Tungsten polishing with reaction and abrasion in series

PROBLEM

A tungsten film is polished in a slurry that contains dissolved ferric nitrate as oxidant and silica as abrasive. Use the following model.

• The surface consists of equal sites, each either bare metal or covered by a reacted layer. The covered fraction is θ.
• On bare sites the layer forms at the molar flux k₁C, where C is the ferric nitrate concentration at the surface. No layer forms on covered sites.
• On covered sites the abrasive removes the layer at the molar flux k₂ = c·p·V, where p is the pressure and V the sliding speed. Each removal leaves a bare site.
• Bare metal is not abraded, and the layer does not dissolve.
• k₁ and c are constants at the fixed temperature of the process.

Both fluxes count moles of tungsten per unit area and time. They refer to the area of the bare sites and of the covered sites, respectively. The removal rate R is the thickness of metal removed per unit time.

Data

Atomic mass of tungsten: 183.84 amu
Film density ρ, assumed: 19 g/cm³
Tungsten held by a complete reacted layer Γ, assumed: 2 × 10⁻⁵ mol/m²

Two steady removal rates are given for this exercise, both at C = 50 mol/m³ and V = 1 m/s:

Reading 1: p = 15 kPa, R = 4 nm/s
Reading 2: p = 30 kPa, R = 6 nm/s

Questions

(a) Derive the steady removal rate R as a function of C and pV, and find its limits at large and small pV.
(b) Determine k₁ and c from the two readings.
(c) Predict θ and R at C = 100 mol/m³, p = 25 kPa and V = 1.5 m/s. How strongly does R respond there to small relative changes of pV and of C?
(d) Starting from the conditions of reading 1, R is to be raised to 5 nm/s. Find the pressure that does this at unchanged C and V, and the concentration that does it at unchanged p and V.
(e) Under the conditions of reading 1, polishing starts on a bare surface. When is θ within 1 % of its steady value? How much less metal is removed in 60 s than at the steady rate throughout?
(f) On a patterned wafer, raised tungsten occupies the fraction φ = 0.4 of the area and carries the whole load at uniform pressure. The nominal pressure (load divided by total wafer area), C and V are those of reading 1. Find the removal rate of the raised tungsten and compare its increase over reading 1 with that of a law linear in pressure.

SOLUTION

(a) Removal law

Per unit of total area, the layer gains tungsten at k₁C(1 − θ) and loses it at k₂θ. As a complete layer holds Γ, the balance is

Γ dθ/dt = k₁C(1 − θ) − k₂θ.   (1)

In the steady state the left side is zero, so

θ = k₁C/(k₁C + k₂).   (2)

The tungsten that leaves the surface is k₂θ per unit area and time. One mole of metal has the volume M/ρ, with M the molar mass. Hence R = (M/ρ)k₂θ, or

R = (M/ρ) · k₁C · k₂/(k₁C + k₂), with k₂ = c·p·V.   (3)

Units: (m³/mol) · (mol m⁻² s⁻¹) = m/s.

Define two rates,

R_c = (M/ρ)k₁C and R_m = (M/ρ)c·p·V.

Equation (3) then reads

R = R_c R_m/(R_c + R_m), or 1/R = 1/R_c + 1/R_m.   (4)

The reciprocal rates add, as for two steps in series. The limits at fixed C > 0 are:

• Large pV: k₂ ≫ k₁C, θ → 0 and R → R_c. The rate is set by the chemical step and no longer depends on pV.
• Small pV: k₂ ≪ k₁C, θ → 1 and R/R_m → 1. The rate is set by the mechanical step and is proportional to pV.

Since both terms on the right of 1/R are positive, R is smaller than R_c and smaller than R_m at any finite, nonzero C and pV.

(b) Rate constants

The molar mass is the atomic mass times the Avogadro constant, M = 183.84 g/mol. The molar volume of the film is

M/ρ = (183.84 g/mol)/(19 g/cm³) = 9.68 cm³/mol = 9.68 × 10⁻⁶ m³/mol.

Write R_m = s·pV with s = (M/ρ)c, and let x = pV. Because 1 Pa·m/s = 1 W/m², the two readings have

x₁ = 15 kW/m² and x₂ = 30 kW/m².

Both have the same R_c. Subtracting equation (4) for reading 2 from that for reading 1 therefore removes 1/R_c:

1/R₁ − 1/R₂ = (1/s)(1/x₁ − 1/x₂),

s = (1/x₁ − 1/x₂)/(1/R₁ − 1/R₂) = 4.00 × 10⁻¹³ m³/J.

Multiplying equation (4) by x gives x/R = x/R_c + 1/s. The difference between the readings now removes 1/s:

R_c = (x₂ − x₁)/(x₂/R₂ − x₁/R₁) = 12 nm/s.

The constants follow from the definitions of R_c and s:

k₁ = R_c/[(M/ρ)C]
= (1.20 × 10⁻⁸ m/s)/[(9.68 × 10⁻⁶ m³/mol)(50 mol/m³)]
= 2.48 × 10⁻⁵ m/s,

c = s/(M/ρ)
= (4.00 × 10⁻¹³ m³/J)/(9.68 × 10⁻⁶ m³/mol)
= 4.13 × 10⁻⁸ mol/J.

Check with reading 1: R_m = s·x₁ = 6 nm/s. Equation (4) gives R = 4 nm/s, in agreement with the reading.

Both constants contain the assumed density through the factor ρ/M. This factor cancels in R_c and R_m, so the steady rates predicted in (c), (d) and (f) do not depend on the assumed density.

How does the removal rate pass from the mechanical to the chemical limit as pV grows? The plot shows R from equation (4) at C = 50 mol/m³ with the fitted s and R_c, together with the two limits and the two readings. R follows R_m at small pV and levels off towards R_c at large pV; the limits cross at pV = 30 kW/m², where R is half of either.

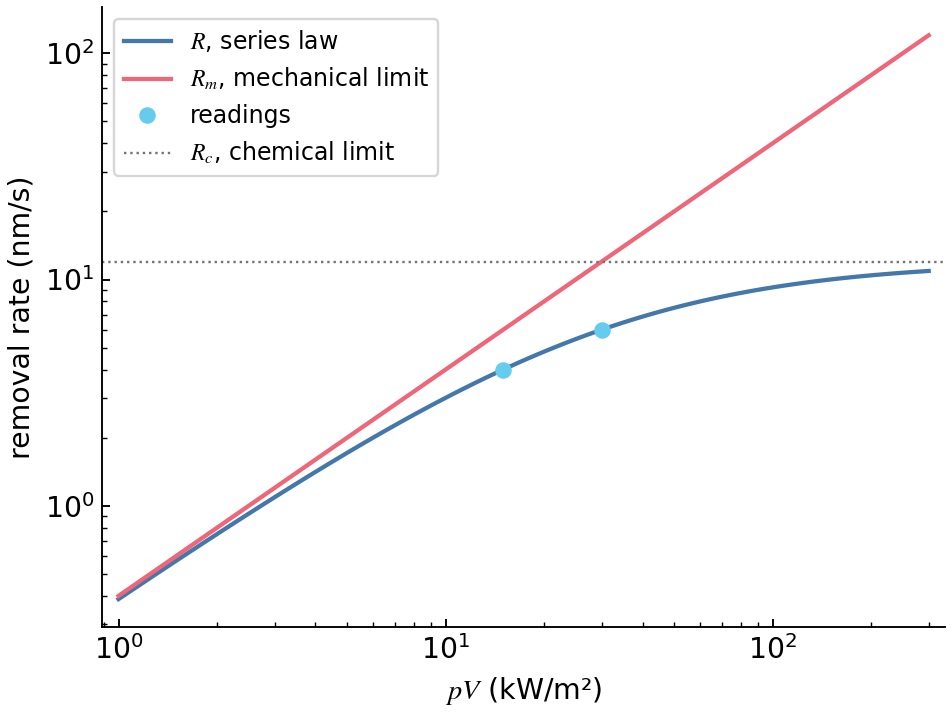

(c) Prediction at new conditions

The two fluxes are

k₁C = (2.48 × 10⁻⁵ m/s)(100 mol/m³) = 0.00248 mol m⁻² s⁻¹,

k₂ = (4.13 × 10⁻⁸ mol/J)(37500 W/m²) = 0.00155 mol m⁻² s⁻¹.

Equation (2) gives θ = 0.615. The removal rate is

R = (M/ρ)k₂θ
= (9.68 × 10⁻⁶ m³/mol)(0.00155 mol m⁻² s⁻¹)(0.615)
= 9.23 × 10⁻⁹ m/s = 9.23 nm/s.

For the response to small changes, take the logarithm of equation (3) and differentiate:

∂ln R/∂ln(pV) = 1 − k₂/(k₁C + k₂) = k₁C/(k₁C + k₂) = θ,

∂ln R/∂ln C = 1 − k₁C/(k₁C + k₂) = k₂/(k₁C + k₂) = 1 − θ.

The local exponent of pV is thus the coverage itself, here 0.615, and that of C is 0.385. To first order, a relative change δ of pV changes R by the relative amount 0.615 δ, while the same relative change of C changes it by 0.385 δ. The two exponents add up to 1: if k₁C and k₂ grow by a common factor, θ stays the same and R grows by that factor.

(d) Two ways to the target rate

Call the target R_t. For a change of pressure, R_c keeps the value 12 nm/s. Solving equation (4) for R_m gives

R_m = R_c R_t/(R_c − R_t) = 8.57 nm/s,

p = R_m/(sV)
= (8.57 × 10⁻⁹ m/s)/[(4.00 × 10⁻¹³ m³/J)(1 m/s)]
= 2.14 × 10⁴ Pa = 21.4 kPa.

For a change of concentration, R_m keeps the value 6 nm/s. In the same way,

R_c = R_m R_t/(R_m − R_t) = 30 nm/s,

C = R_c/[(M/ρ)k₁]
= (3.00 × 10⁻⁸ m/s)/[(9.68 × 10⁻⁶ m³/mol)(2.48 × 10⁻⁵ m/s)]
= 125 mol/m³.

The pressure must rise by the factor 1.43, the concentration by the larger factor 2.50. Each solution requires its denominator to be positive. A change of pressure alone can reach rates below R_c = 12 nm/s, and a change of concentration alone can reach rates below R_m = 6 nm/s. The target satisfies both conditions.

(e) Start on a bare surface

With θ(0) = 0, the solution of equation (1) is

θ(t) = θ_s[1 − exp(−t/τ)], τ = Γ/(k₁C + k₂),   (5)

where θ_s is the steady coverage (2). For reading 1,

k₁C + k₂ = 0.00124 + 6.20 × 10⁻⁴ = 0.00186 mol m⁻² s⁻¹,

τ = (2 × 10⁻⁵ mol/m²)/(0.00186 mol m⁻² s⁻¹) = 0.0108 s.

The relative distance from the steady value is exp(−t/τ). It falls to 1 % at

t = τ ln(1/0.010) = 0.0495 s.

The thickness removed up to time t is the integral of (M/ρ)k₂θ:

h(t) = R{t − τ[1 − exp(−t/τ)]},   (6)

where R is the steady rate. Compared with steady removal, the missing thickness after 60 s is

Rt − h = Rτ[1 − exp(−t/τ)] = 0.0430 nm.

This is the fraction 1.79 × 10⁻⁴ of Rt = 240 nm.

Equations (2), (3) and (5) also give Rτ = (M/ρ)Γθ_s(1 − θ_s). As θ_s(1 − θ_s) ≤ 1/4, the missing thickness cannot exceed one quarter of (M/ρ)Γ, the metal thickness equivalent to a complete layer. For the assumed Γ and ρ this bound is 0.0484 nm.

(f) Raised tungsten on a patterned wafer

The load rests on the fraction φ of the area, so the local pressure is

p/φ = (15 kPa)/0.4 = 37.5 kPa.

R_m grows to R_m/φ = 15 nm/s, while R_c stays at 12 nm/s. Equation (4) gives the local rate

R_φ = R_c(R_m/φ)/(R_c + R_m/φ) = R_c R_m/(φR_c + R_m) = 6.67 nm/s.

Relative to reading 1 the rate increases by the factor

R_φ/R = (R_c + R_m)/(φR_c + R_m) = 1.67.

A law linear in pressure would give 1/φ = 2.50. The series law gives less for every φ between 0 and 1, because

φR_φ/R = (φR_c + φR_m)/(φR_c + R_m) < 1.

The higher local pressure lowers the coverage of the raised tungsten from 0.667 to 0.444. Each covered site is abraded faster, but fewer sites are covered, and the chemical step therefore weakens the dependence of the removal rate on pattern density.